\section*{Nonlinear pinning by a U-shaped continuum: comments on inferring its parameters}

\paragraph{What is measured from where.}
A metal of work function $\Phi_M$ is separated from a semiconductor of electron affinity $\chi$ and band gap $E_g$ by a charge-free insulating layer of thickness $d$ and permittivity $\varepsilon_i$. Work functions, affinities and barriers are energies, and $q>0$ is the elementary charge. The barrier is $\phi=E_c-E_F$, the distance from the Fermi level up to the conduction band edge at the semiconductor surface. The interface states are neutral when filled up to a level $E_0$ in the gap. With $\phi_0=E_c-E_0$, the barrier measured from its neutrality value is $u=\phi-\phi_0=E_0-E_F$.

Four premises are used. First, the disorder-induced states form a sheet on the semiconductor side of the layer, with a density per area and energy
\begin{equation}
D(u)=D_0\cosh(u/E_1)
\label{eq:dos}
\end{equation}
that is the same for every metal. Second, they are filled below $E_F$ and empty above it; the last comment replaces this step by a thermal distribution. Third, the system is in equilibrium and the semiconductor carries no space charge, so its bands are flat. Fourth, the electrostatic drop across the layer is the whole difference between the vacuum levels on its two sides.

\paragraph{Where the hyperbolic sine comes from.}
For $u>0$ the states between $E_F$ and $E_0$ are empty, and the sheet is positive. For either sign of $u$ its charge per area is
\begin{equation}
Q=q\int_0^u D(u')\,du'=qD_0E_1\sinh(u/E_1).
\end{equation}
The metal carries $-Q$. By Gauss's law the field in the layer is $Q/\varepsilon_i$, directed toward the metal for $Q>0$, so the potential energy of an electron is higher on the metal side by $qQd/\varepsilon_i$. The vacuum level is $E_F+\Phi_M$ on that side and $E_c+\chi$ on the other. Hence $\Phi_M=\chi+\phi+qQd/\varepsilon_i$, or
\begin{equation}
\Phi_M-\Phi_{M0}=u+aE_1\sinh(u/E_1),\qquad
a=\frac{q^2dD_0}{\varepsilon_i},
\label{eq:law}
\end{equation}
where $\Phi_{M0}=\chi+\phi_0$ and $a$ is a pure number. A low $D_0$ means here that $a<1$.

\paragraph{Which density sets the slope.}
The right side of Eq.~\eqref{eq:law} rises strictly with $u$, so a work function fixes at most one barrier. Differentiation gives
\begin{equation}
S=\frac{du}{d\Phi_M}=\frac{1}{1+\kappa},\qquad
\kappa=\frac{q^2dD(u)}{\varepsilon_i}=a\cosh(u/E_1).
\label{eq:slope}
\end{equation}
The local slope thus measures the density at the Fermi level. It is largest at neutrality, where it equals $1/(1+a)$, and falls monotonically as the Fermi level moves toward either band edge. For $a<1$ it exceeds $1/2$ in the window $|u|<E_1\operatorname{arcosh}(1/a)$.

\paragraph{What a pinning curve can determine.}
Subtracting the barrier from the work function isolates the effect of the states:
\begin{equation}
y\equiv\Phi_M-\phi=\chi+aE_1\sinh z,\qquad z=\frac{\phi-\phi_0}{E_1}.
\label{eq:y}
\end{equation}
There are four unknowns, $a$, $E_1$, $\phi_0$ and $\chi$. The quantities $D_0$, $d$ and $\varepsilon_i$ enter through the single combination $a$, so the curve cannot separate them. Moreover, if the neutrality level were displaced from the minimum of $D$, the lower limit of the charge integral would move, and $Q$ would change by a constant indistinguishable from a change of $\chi$. The curve therefore locates the minimum of $D$; that this minimum is the neutrality level remains a premise.

\paragraph{The readings.}
The following values are made for this exercise and stand for a hydrogen-annealed silicon interface. In each sample the doping sets $\phi$, which at flat bands has its bulk value, and $\Phi_M$ is the work function of the metal that leaves the bands flat.
\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $\phi_k$ (eV) & $\Phi_{M,k}$ (eV) & $y_k$ (eV)\\
\hline
1 & 0.150 & 3.973 & 3.823\\
2 & 0.430 & 4.462 & 4.032\\
3 & 0.710 & 4.767 & 4.057\\
4 & 0.990 & 5.149 & 4.159\\
\hline
5 & 0.290 & 4.277 & 3.987\\
\hline
\end{tabular}
\end{center}
All errors are independent and have zero mean, with standard deviations $\sigma_\Phi=$ 1 meV for a work function and $\sigma_\phi=$ 1 meV for a barrier, rounding included. The gap of silicon is $E_g=$ 1.12 eV at 300 K (compiled value, Wing 2021). The layer has an assumed thickness of 2 nm and an assumed relative permittivity of 4. The task is to find the four unknowns and their errors from readings 1 to 4, and to test the assumed shape with reading 5. Every inferred value belongs to this model interface.

\paragraph{Why four readings can be inverted by hand.}
Barriers 1 to 4 have a constant spacing $h=$ 0.280 eV and a midpoint $m=$ 0.570 eV. Put $\theta=h/E_1$ and $w=(m-\phi_0)/E_1$, so that the four values of $z$ are $w\pm\theta/2$ and $w\pm3\theta/2$. The differences $\Delta_k=y_{k+1}-y_k$, $k=1,2,3$, are free of $\chi$. The addition theorem for the hyperbolic sine turns them into
\begin{equation}
\Delta_1=B\cosh(w-\theta),\quad
\Delta_2=B\cosh w,\quad
\Delta_3=B\cosh(w+\theta),
\end{equation}
with $B=2aE_1\sinh(\theta/2)$. The sum and the difference of the outer two, each divided by the middle one, give
\begin{equation}
\cosh\theta=\frac{\Delta_1+\Delta_3}{2\Delta_2},\qquad
\tanh w=\frac{\Delta_3-\Delta_1}{2\Delta_2\sinh\theta}.
\label{eq:shape}
\end{equation}
The parameters then follow in turn:
\begin{equation}
\begin{aligned}
E_1&=h/\theta, & \phi_0&=m-wE_1,\\
a&=\frac{\Delta_2}{2E_1\sinh(\theta/2)\cosh w}, &
\chi&=y_2-aE_1\sinh(w-\theta/2).
\end{aligned}
\label{eq:par}
\end{equation}

A solution with $a>0$ and $E_1>0$ requires positive differences and $\Delta_1\Delta_3>\Delta_2^2$, because $\Delta_1\Delta_3-\Delta_2^2=B^2\sinh^2\theta$. These conditions also suffice. The arithmetic mean of $\Delta_1$ and $\Delta_3$ is at least their geometric mean, which makes $\cosh\theta>1$, and $(\Delta_3-\Delta_1)^2<(\Delta_1+\Delta_3)^2-4\Delta_2^2$ makes $|\tanh w|<1$. Equation~\eqref{eq:shape} then has one solution with $\theta>0$.

The readings give $\Delta_1=$ 209 meV, $\Delta_2=$ 25 meV and $\Delta_3=$ 102 meV. They meet the conditions, and yield $\theta=$ 2.514 and $w=$ -0.364.

\paragraph{How a barrier error becomes a work-function error.}
Errors are carried to first order throughout. A reading displaced from the true curve by $\delta\phi_k$ and $\delta\Phi_{M,k}$ lies above that curve, at the barrier actually read, by
\begin{equation}
e_k=\delta\Phi_{M,k}-\frac{\delta\phi_k}{S_k},\qquad
\sigma_k^2\equiv\langle e_k^2\rangle=\sigma_\Phi^2+\frac{\sigma_\phi^2}{S_k^2},
\label{eq:eff}
\end{equation}
since the curve $\Phi_M(\phi)$ has slope $1/S_k$ there. The tabulated barriers may therefore be held fixed, with their equal spacing, while $y_k$ carries the error $e_k$. Strong pinning magnifies a barrier error. With $S_k$ from the inferred curve, $\sigma_1$ to $\sigma_4$ are 3.2, 1.5, 1.5 and 2.2 meV.

\paragraph{How the errors pass through the inversion.}
The differences change by $\delta\Delta_k=e_{k+1}-e_k$. Neighbouring differences share a reading and are correlated, so the variances must be summed over the $e_k$. Varying Eq.~\eqref{eq:shape} gives
\begin{equation}
\begin{aligned}
\delta\theta&=\frac{\delta\Delta_1+\delta\Delta_3-2\cosh\theta\,\delta\Delta_2}{2\Delta_2\sinh\theta},\\
\delta w&=\cosh^2w\left[\frac{\delta\Delta_3-\delta\Delta_1}{2\Delta_2\sinh\theta}
-\tanh w\left(\frac{\delta\Delta_2}{\Delta_2}+\coth\theta\,\delta\theta\right)\right].
\end{aligned}
\label{eq:dshape}
\end{equation}
Varying Eq.~\eqref{eq:par}, with $E_1=h/\theta$ inserted in $a$, gives
\begin{equation}
\begin{aligned}
\frac{\delta E_1}{E_1}&=-\frac{\delta\theta}{\theta},\qquad
\delta\phi_0=-E_1\left(\delta w-w\,\frac{\delta\theta}{\theta}\right),\\
\frac{\delta a}{a}&=\frac{\delta\Delta_2}{\Delta_2}
+\left(\frac1\theta-\frac12\coth\frac\theta2\right)\delta\theta-\tanh w\,\delta w.
\end{aligned}
\label{eq:dpar}
\end{equation}
At a fixed barrier $z=w+\theta(\phi-m)/h$, so $\delta z=\delta w+(\phi-m)\,\delta\theta/h$, and the inferred curve moves by
\begin{equation}
\delta y(\phi)=\delta\chi+aE_1\left[\left(\frac{\delta a}{a}-\frac{\delta\theta}{\theta}\right)\sinh z+\delta z\cosh z\right].
\label{eq:dy}
\end{equation}
The curve passes through reading 2, so $\delta y(\phi_2)=e_2$ fixes $\delta\chi$. Every inferred quantity $p$ now has an error of the form $\delta p=\sum_k c_k^{(p)}e_k$, and independence of the $e_k$ gives
\begin{equation}
\langle\delta p\,\delta p'\rangle=\sum_{k=1}^4c_k^{(p)}c_k^{(p')}\sigma_k^2.
\label{eq:cov}
\end{equation}

\paragraph{The inferred parameters.}
Equations~\eqref{eq:par} and \eqref{eq:cov} yield the following values.
\begin{center}
\begin{tabular}{lcc}
\hline
Parameter & Value & Standard deviation\\
\hline
$a$ & 0.0651 & 0.0067\\
$E_1$ (meV) & 111.4 & 4.2\\
$\phi_0$ (eV) & 0.6105 & 0.0026\\
$\chi$ (eV) & 4.0496 & 0.0013\\
$\Phi_{M0}$ (eV) & 4.6601 & 0.0036\\
\hline
\end{tabular}
\end{center}
The neutrality level lies inside the gap, and $a<1$. With the assumed layer taken as free of error, $D_0=\varepsilon_ia/(q^2d)$ is 7.2 × 10¹¹ cm$^{-2}$\,eV$^{-1}$, with a relative standard deviation of 10.2\%. The slope exceeds $1/2$ within 0.38 eV of neutrality.

A uniform density would make the three differences equal. A straight line through readings 1 and 4 would assign it the value $\kappa=(\Delta_1+\Delta_2+\Delta_3)/(3h)=$ 0.40. This is the mean of $\kappa$ between those readings, and it is 6.1 times the minimum $a$.

\paragraph{Why the relative error of the density is smaller at readings 1 and 4 than at the bottom.}
Readings 2 and 3, whose values of $y$ differ by the small amount $\Delta_2$, supply 99.7\% of the variance of $a$. A positive error in $\Delta_2$ raises $a$; it also lowers $\theta$ and so raises $E_1$. The correlation coefficient of $a$ and $E_1$ is 0.992. Varying Eq.~\eqref{eq:slope} at fixed barrier gives
\begin{equation}
\frac{\delta\kappa}{\kappa}=\frac{\delta a}{a}+\tanh z\,\delta z,\qquad
\delta S=-S(1-S)\,\frac{\delta\kappa}{\kappa}.
\end{equation}
At the bottom, $z=0$, the second term of $\delta\kappa/\kappa$ vanishes. At readings 1 and 4 the two terms are anticorrelated for the errors of this fit, and partly cancel. The relative standard deviation of the density is 4.0\% at $\phi_1$ and 4.9\% at $\phi_4$, both below that of $D_0$. The slopes follow below; the two band-edge entries extend Eq.~\eqref{eq:dos} beyond the range of the readings.
\begin{center}
\begin{tabular}{lcc}
\hline
Position of the Fermi level & $S$ & Standard deviation\\
\hline
Conduction edge, $\phi=0$ & 0.113 & 0.009\\
Reading 1 & 0.329 & 0.009\\
Neutrality, $\phi=\phi_0$ & 0.939 & 0.006\\
Reading 4 & 0.504 & 0.012\\
Valence edge, $\phi=E_g$ & 0.240 & 0.017\\
\hline
\end{tabular}
\end{center}

\paragraph{What tests the shape.}
Four parameters fitted to four readings leave no residual, so the test falls to reading 5, midway between barriers 1 and 2. Equation~\eqref{eq:y} predicts $\Phi_M=$ 4.2753 eV there, and the reading minus the prediction is 1.7 meV. The error of this residual is $e_5-\delta y(\phi_5)$, whose two terms are independent. Equations~\eqref{eq:eff}, \eqref{eq:dy} and \eqref{eq:cov} give it a standard deviation of 3.4 meV, so the reading agrees within one standard deviation.

A density quadratic in $u$ would make $y$ a cubic in $\phi$, and a cubic also passes through the first four readings. Lagrange interpolation gives its prediction as $y(\phi_5)=(5y_1+15y_2-5y_3+y_4)/16$. The residual is then 20.2 meV, with a standard deviation of 2.6 meV for the same $\sigma_k$. The parabolic U misses by more than five standard deviations.

The barrier $\phi$ runs across the range of the readings in the figure, which compares $y$ from Eq.~\eqref{eq:y}, at the inferred $a=$ 0.0651, $E_1=$ 111.4 meV, $\phi_0$ and $\chi$, with the cubic of the parabolic U and the straight line of a uniform density through readings 1 and 4. The line misses the plateau around $\phi_0$, where the density is lowest. Both U shapes pass through readings 1 to 4 but part between them, and at reading 5 the hyperbolic sine lies only 1.7 meV below the point, while the cubic lies 20.2 meV below it.

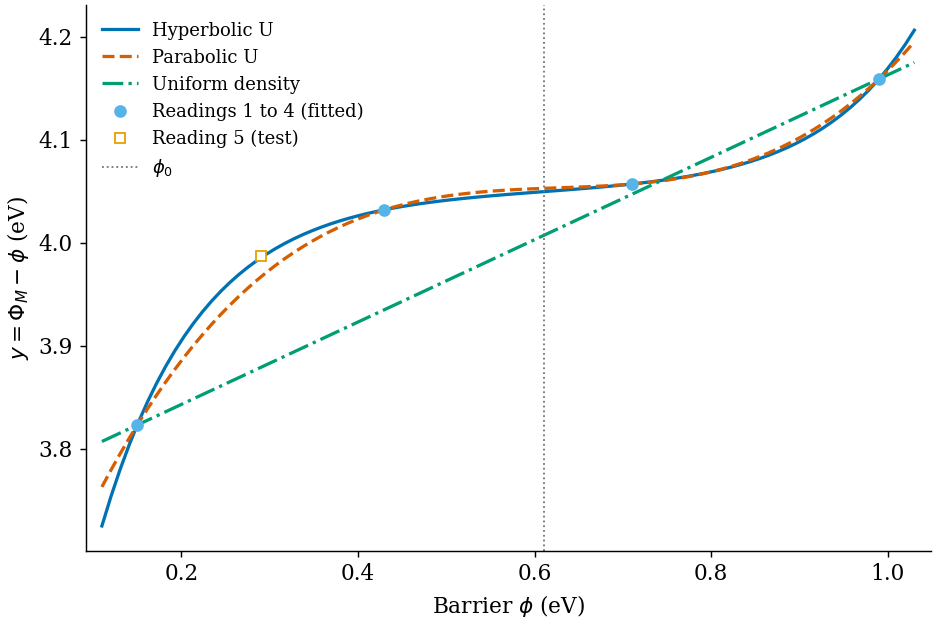

\paragraph{How low a $D_0$ these readings can resolve.}
Let $a$ decrease at fixed $E_1$, $\phi_0$ and barriers. All $\Delta_k$ are proportional to $a$, so by Eqs.~\eqref{eq:dshape} and \eqref{eq:dpar} the coefficients of $\delta\theta$, $\delta w$ and $\delta a/a$ grow as $1/a$, while those of $\delta a$ stay fixed. Each $S_k$ rises toward 1, and the standard deviation of $a$ falls to the floor
\begin{equation}
\sigma_{a,\min}=\left[(\sigma_\Phi^2+\sigma_\phi^2)\sum_{k=1}^4\bigl(c_k^{(a)}\bigr)^2\right]^{1/2}.
\end{equation}
Its value is 0.0062, which for the assumed layer corresponds to a density of 6.9 × 10¹⁰ cm$^{-2}$\,eV$^{-1}$. For a $D_0$ below this density, the first-order error of $D_0$ exceeds $D_0$ itself.

\paragraph{What temperature changes.}
Replace the step by the Fermi--Dirac distribution, and take Eq.~\eqref{eq:dos} to hold on the whole energy axis, with $b=k_BT/E_1<1$ for convergence. Since $D$ is even, $Q$ still vanishes at $u=0$. Its derivative is $q$ times the average of $D$ over the derivative of the distribution. In that average the part of $\cosh(u/E_1+bs)$ that is odd in $s$ drops out:
\begin{equation}
\frac1q\frac{dQ}{du}=\int_{-\infty}^{\infty}\frac{D(u+k_BTs)}{4\cosh^2(s/2)}\,ds
=g\,D(u),\qquad g=\frac{\pi b}{\sin\pi b}.
\end{equation}
Equation~\eqref{eq:law} keeps its form, with $gD_0$ in place of $D_0$. The inferred $a$, $E_1$, $\phi_0$, $\chi$ and slopes are unchanged, but now $D_0=\varepsilon_ia/(gq^2d)$. Because $b$ is proportional to $\theta$,
\begin{equation}
\frac{\delta D_0}{D_0}=\frac{\delta a}{a}-(1-\pi b\cot\pi b)\,\frac{\delta\theta}{\theta}.
\end{equation}
At 300 K the factor is $g=$ 1.094, and the same readings give $D_0=$ 6.6 × 10¹¹ cm$^{-2}$\,eV$^{-1}$ with a relative standard deviation of 10.9\%.